# Nonlocal heat conduction and gratings: from the kernel to a 400 nm silicon membrane

Five problems lead from the phonon Boltzmann equation to the decay rate of a thermal grating in a thin membrane. Each solution uses the results before it.

## Conventions

- $T$ is the small deviation of temperature from a uniform background, and all equations are linear in it.
- A phonon channel has volumetric heat capacity $C$, speed $v$, relaxation time $\tau$ and mean free path $\Lambda=v\tau$. All are isotropic. Its bulk conductivity is $k_0=Cv\Lambda/3$.
- $g$ is the channel's excess energy per volume and per solid angle. In equilibrium at $T$ it equals $CT/4\pi$.
- $u$ is the cosine of the angle between the direction of travel and the $x$ axis.
- $J$ is the heat flux along $x$, and $q$ is a wave number. A grating of period $L$ has $q=2\pi/L$ and varies as $e^{iqx}$.
- The exponential integrals are $E_n(s)=\int_0^1 w^{n-2}e^{-s/w}\,dw$ for $s\ge 0$ and $n\ge 2$.

---

## Problem 1. The kernel

A steady profile $T(x)$ with bounded gradient is prescribed in an unbounded solid. Phonons of one channel relax towards equilibrium at the local $T$:

$$v u\,\frac{\partial g}{\partial x}=-\frac{1}{\tau}\left(g-\frac{CT}{4\pi}\right).$$

Find the heat flux as an integral over the temperature gradient.

### Solution

Follow a phonon backwards along its path, with $s$ the distance travelled. The solution that stays free of exponentially growing parts is

$$g(x,u)=\frac{C}{4\pi}\int_0^\infty \frac{ds}{\Lambda}\,e^{-s/\Lambda}\,T(x-us).$$

Integrate by parts in $s$, using $\partial_s T(x-us)=-u\,T'(x-us)$:

$$g(x,u)=\frac{C}{4\pi}\left[T(x)-u\int_0^\infty ds\,e^{-s/\Lambda}\,T'(x-us)\right].$$

The flux is $J=2\pi v\int_{-1}^{1}u\,g\,du$. The term with $T(x)$ is odd in $u$ after multiplication by $u$, so it drops out:

$$J(x)=-\frac{Cv}{2}\int_{-1}^{1}du\,u^2\int_0^\infty ds\,e^{-s/\Lambda}\,T'(x-us).$$

Now put $x'=x-us$, so that $ds=|dx'|/|u|$ and $s=|x-x'|/|u|$. Directions with $u>0$ collect the points $x'<x$, and directions with $u<0$ collect the points $x'>x$. In both cases the remaining angular integral is $\int_0^1 w\,e^{-|x-x'|/(w\Lambda)}dw=E_3(|x-x'|/\Lambda)$. Hence

$$\boxed{J(x)=-\frac{Cv}{2}\int_{-\infty}^{\infty}E_3\!\left(\frac{|x-x'|}{\Lambda}\right)T'(x')\,dx'}\tag{1}$$

**Check with a uniform gradient.** Since $\int_0^\infty E_3(s)\,ds=1/3$, equation (1) gives $J=-(Cv/2)(2\Lambda/3)T'=-k_0T'$, which is Fourier's law.

**Reach of the kernel.** The share of the kernel's weight at distances below $\Lambda$ is $1-3E_4(1)$, or 74.2 percent. The rest of the weight lies farther away.

---

## Problem 2. The suppression function

Take $T\propto e^{iqx}$ and define $k(q)$ by $J=-k(q)\,T'$. Find $k(q)$ and its limits for long and short periods.

### Solution

Equation (1) is a convolution, so $k(q)$ is the Fourier transform of the kernel:

$$k(q)=\frac{Cv}{2}\int_{-\infty}^{\infty}E_3\!\left(\frac{|\xi|}{\Lambda}\right)e^{-iq\xi}\,d\xi .$$

Insert the definition of $E_3$ and do the integral over $\xi$ first:

$$\int_{-\infty}^{\infty}e^{-|\xi|/(w\Lambda)}e^{-iq\xi}\,d\xi=\frac{2w\Lambda}{1+(qw\Lambda)^2}.$$

With $x=q\Lambda$ from here on denoting the scaled wave number wherever it is the argument of $S$,

$$k(q)=Cv\Lambda\int_0^1\frac{w^2\,dw}{1+x^2w^2}.$$

Writing $x^2w^2=(1+x^2w^2)-1$ in the numerator gives the result:

$$\boxed{k(q)=k_0\,S(q\Lambda),\qquad S(x)=\frac{3}{x^2}\left(1-\frac{\arctan x}{x}\right)}\tag{2}$$

- **Long period, $x\to0$:** $S=1-\tfrac35x^2+\dots$, so Fourier's law returns.
- **Short period, $x\to\infty$:** $S\to3/x^2$, so $q^2k(q)\to 3k_0/\Lambda^2=C/\tau$. This product no longer depends on the period.

---

## Problem 3. From a prescribed profile to a decaying grating

In Problem 2 the profile was held fixed. Now let a grating decay freely as $e^{-\gamma t}$ in a solid with several channels $i$. Each channel obeys

$$\frac{\partial g_i}{\partial t}+v_iu\frac{\partial g_i}{\partial x}=-\frac{1}{\tau_i}\left(g_i-\frac{C_iT}{4\pi}\right),$$

and $T$ is fixed by the demand that scattering conserves energy summed over all channels.

1. Find the equation for $\gamma$.
2. Show when it reduces to $\gamma=q^2\sum_i k_iS(q\Lambda_i)/C$, with $C=\sum_iC_i$ and $k_i=C_iv_i\Lambda_i/3$.
3. Show that a single channel on its own does not follow that formula.

### Solution

**Part 1.** For $g_i\propto e^{iqx-\gamma t}$ the channel equation is algebraic:

$$g_i=\frac{C_iT}{4\pi}\,\frac{1}{1-\gamma\tau_i+iq\Lambda_iu}.$$

Let $x_i=q\Lambda_i$ and assume $\gamma\tau_i<1$. The average over directions is

$$\frac12\int_{-1}^{1}\frac{du}{1-\gamma\tau_i+ix_iu}=\frac{1}{x_i}\arctan\frac{x_i}{1-\gamma\tau_i}.$$

Energy conservation in scattering, $\sum_i\tau_i^{-1}\left(C_iT-\int g_i\,d\Omega\right)=0$, becomes

$$\sum_i\frac{C_i}{\tau_i}\left[1-\frac{1}{x_i}\arctan\frac{x_i}{1-\gamma\tau_i}\right]=0.\tag{3}$$

**Part 2.** Let the decay be slow, $\gamma\tau_i\ll1$, and expand the bracket to first order in $\gamma\tau_i$:

$$1-\frac{\arctan x_i}{x_i}-\frac{\gamma\tau_i}{1+x_i^2}=\frac{x_i^2}{3}S(x_i)-\frac{\gamma\tau_i}{1+x_i^2}.$$

Because $C_i\Lambda_i^2/(3\tau_i)=k_i$, equation (3) gives

$$\gamma=\frac{q^2\sum_ik_iS(x_i)}{\sum_iC_i/(1+x_i^2)}.\tag{4}$$

Now take two channels. The *reservoir* (index $s$) has a short mean free path, $x_s\ll1$. The *long channel* (index $\ell$) may have any $x_\ell$ but stores little heat, $C_\ell\ll C$. The denominator of (4) lies between $C_s/(1+x_s^2)$ and $C$, and both ends tend to $C$ in this limit. Therefore

$$\boxed{\gamma=\frac{q^2}{C}\sum_ik_i\,S(q\Lambda_i)}\tag{5}$$

The premises are slow decay, a reservoir with $x_s\ll1$, and a long channel with a small share of the heat capacity. The reservoir then plays the part of the prescribed profile of Problem 2.

For $x_\ell\to\infty$ the long channel adds $C_\ell/(C\tau_\ell)$ to the rate, by the short-period limit of Problem 2.

**Part 3.** With one channel, (3) demands $\arctan[x/(1-\gamma\tau)]=x$. For $0<x<\pi/2$ this means

$$\gamma\tau=1-x\cot x=\frac{x^2}{3}+\frac{x^4}{45}+\dots$$

Fourier's law would give $\gamma\tau=x^2/3$. The first correction is positive, whereas putting $S$ into the rate would give the negative correction $-x^4/5$. So $S$ describes the flux under a given temperature profile, and it enters the decay rate through the reservoir.

The single-channel rate from (3) rises above Fourier's law, while the rate with $S$ put in falls below it, and both gaps widen as $x$ grows. The curves show $\gamma\tau$ against $x=q\Lambda$ for one channel in a solid without walls.

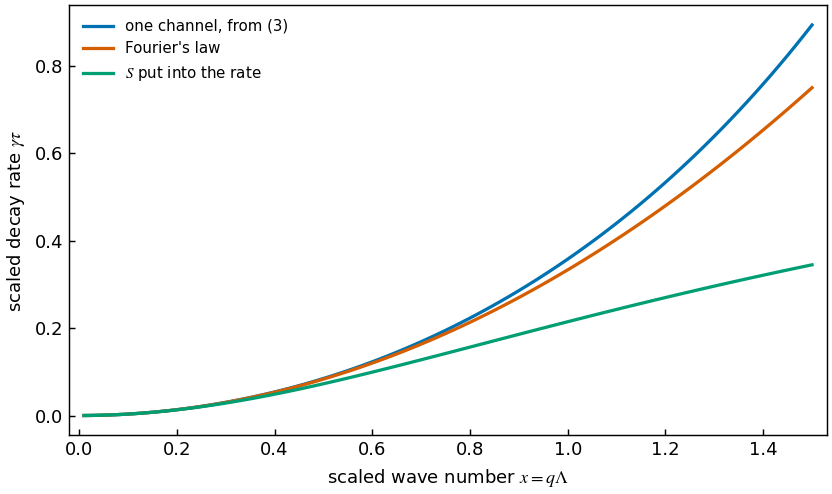

---

## Problem 4. Adding the membrane walls

The solid is now a membrane $0<z<d$, with the grating along $x$ in its plane. Use these premises:

- The reservoir temperature $T$ is uniform across the thickness.
- The walls scatter diffusely. Phonons leave a wall isotropically, in equilibrium at the local $T$.
- The net energy that a wall takes from a channel is returned to the reservoir at the same $x$, and no heat leaves the membrane.
- The conditions for (5) hold.

Find the factor that replaces $S$, and recover the Fuchs–Sondheimer reduction from it.

### Solution

**Paths end at the wall.** Let $r$ be the distance back to the wall along the direction of travel. In the slow-decay limit,

$$g=\frac{C_i}{4\pi}\left[\int_0^{r}\frac{ds}{\Lambda}e^{-s/\Lambda}T(x-us)+e^{-r/\Lambda}T(x-ur)\right].$$

Here $x$ is again the position. Integrating by parts, the wall term cancels against the boundary term at $s=r$:

$$g=\frac{C_i}{4\pi}\left[T(x)-u\int_0^{r}ds\,e^{-s/\Lambda}\,T'(x-us)\right].$$

This is the expression of Problem 1 with the path cut at $r$.

**Grating profile.** For $T\propto e^{iqx}$ set $a=1+iq\Lambda u$. The path integral equals $T'(x)\,(\Lambda/a)(1-e^{-ar/\Lambda})$.

**Average over the thickness.** Let $c$ be the magnitude of the direction cosine along $z$, and $\delta=d/\Lambda$. The distance $r$ is spread uniformly between $0$ and $d/c$, so

$$\left\langle e^{-ar/\Lambda}\right\rangle=\frac{c}{a\delta}\left(1-e^{-a\delta/c}\right).$$

**Average over directions.** Write $u=\sqrt{1-c^2}\cos\varphi$. Opposite values of $u$ give complex conjugates, so the real part remains. The part without walls gives $S$ again. The thickness-averaged conductivity is $k_0S_m$, with

$$\boxed{S_m(x,\delta)=S(x)-\frac{6}{\pi\delta}\int_0^1dc\int_0^{\pi/2}d\varphi\;c\,u^2\,R}\tag{6}$$

$$R=\mathrm{Re}\,\frac{1-e^{-ab}}{a^2}=\frac{(1-y^2)(1-e^{-b}\cos by)+2y\,e^{-b}\sin by}{(1+y^2)^2},$$

where $x=q\Lambda$, $y=xu$, $b=\delta/c$ and $a=1+iy$.

**Long-period limit.** For $x\to0$, $R\to1-e^{-\delta/c}$ and the integral over $\varphi$ of $\cos^2\varphi$ is $\pi/4$. What remains is the Fuchs–Sondheimer factor for diffuse walls:

$$F(\delta)=S_m(0,\delta)=1-\frac{3}{2\delta}\left[\frac14-E_3(\delta)+E_5(\delta)\right].\tag{7}$$

**Decay rate.** The walls return what they absorb, so the thickness-averaged energy changes through the in-plane flux alone. Under the premises of (5) that energy is $CT$, and

$$\boxed{\gamma=\frac{q^2}{C}\sum_ik_i\,S_m(q\Lambda_i,\,d/\Lambda_i)}\tag{8}$$

---

## Problem 5. A 400 nm silicon membrane

A grating of period 10 µm is written along a silicon membrane of thickness 400 nm. The bulk conductivity of silicon is taken as 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated). The rest is a two-channel model with assumed parameters:

| Assumed parameter | Value |
|---|---|
| Total heat capacity $C$ | 1.6 × 10⁶ J/(m³ K) |
| Share of bulk conductivity in the long channel | 0.4 |
| Mean free path, long channel | 2 µm |
| Speed, long channel | 6000 m/s |
| Mean free path, reservoir | 50 nm |

1. Check the two-channel limit against equation (3) without walls.
2. Find the suppression factors in the membrane.
3. Find the decay rate.
4. Compare (6) with the shortcut of first reducing the mean free path to $F\Lambda$ and then applying $S$.

### Solution

**Part 1: is the limit met?** The conductivities are $k_\ell=$ 52.0 W/(m K) and $k_s=$ 78.0 W/(m K). The long channel stores $C_\ell=3k_\ell/(v_\ell\Lambda_\ell)$, which is 0.81 percent of $C$. The reservoir holds the remainder, and its relaxation time follows as $\tau_s=C_s\Lambda_s^2/(3k_s)$.

Without walls, (5) gives $\gamma=$ 2.62 × 10⁷ s⁻¹, and the product $\gamma\tau_\ell$ is 0.0087. Both this product and $C_\ell/C$ are below one percent. Solving (3) numerically for the same two channels gives a rate 1.006 times that of (5).

**Part 2: the factors.** The wave number is $q=$ 0.628 µm⁻¹. Equations (2), (7) and (6) give:

| Quantity | Long channel | Reservoir |
|---|---|---|
| $q\Lambda$ | 1.26 | 0.0314 |
| $d/\Lambda$ | 0.200 | 8.00 |
| $S$, grating without walls | 0.541 | 0.9994 |
| $F$, walls with uniform gradient | 0.323 | 0.953 |
| $S_m$, grating and walls | 0.268 | 0.953 |

For the long channel $S_m$ is smaller than either $S$ or $F$, yet larger than their product, 0.175. The two reductions are therefore not independent factors: a path that ends at a wall samples less of the grating.

**Part 3: the rate.** The effective in-plane conductivity is

$$k_m=k_\ell S_m(x_\ell,\delta_\ell)+k_sS_m(x_s,\delta_s),$$

which is 88.2 W/(m K). Equation (8) then gives three rates to compare:

| Description | $\gamma$ (s⁻¹) |
|---|---|
| Fourier's law with bulk conductivity | 3.21 × 10⁷ |
| Grating suppression, no walls, (5) | 2.62 × 10⁷ |
| Grating suppression and walls, (8) | 2.18 × 10⁷ |

**The membrane grating decays with a time constant $1/\gamma$ of 45.9 ns.** This is a result of the two-channel model, since it rests on the assumed parameters.

**Part 4: the shortcut.** Replacing $\Lambda$ by $F\Lambda$ in both $k_0$ and $S$ gives the factor $F\,S(q\Lambda F)$. For the long channel it is 0.294, compared with 0.268 from (6), so the shortcut is too high by 9.9 percent under the premises of Problem 4. It gives every path the same shortened mean free path, whereas in (6) the cut depends on direction: paths close to the membrane plane stay long and sample more of the grating.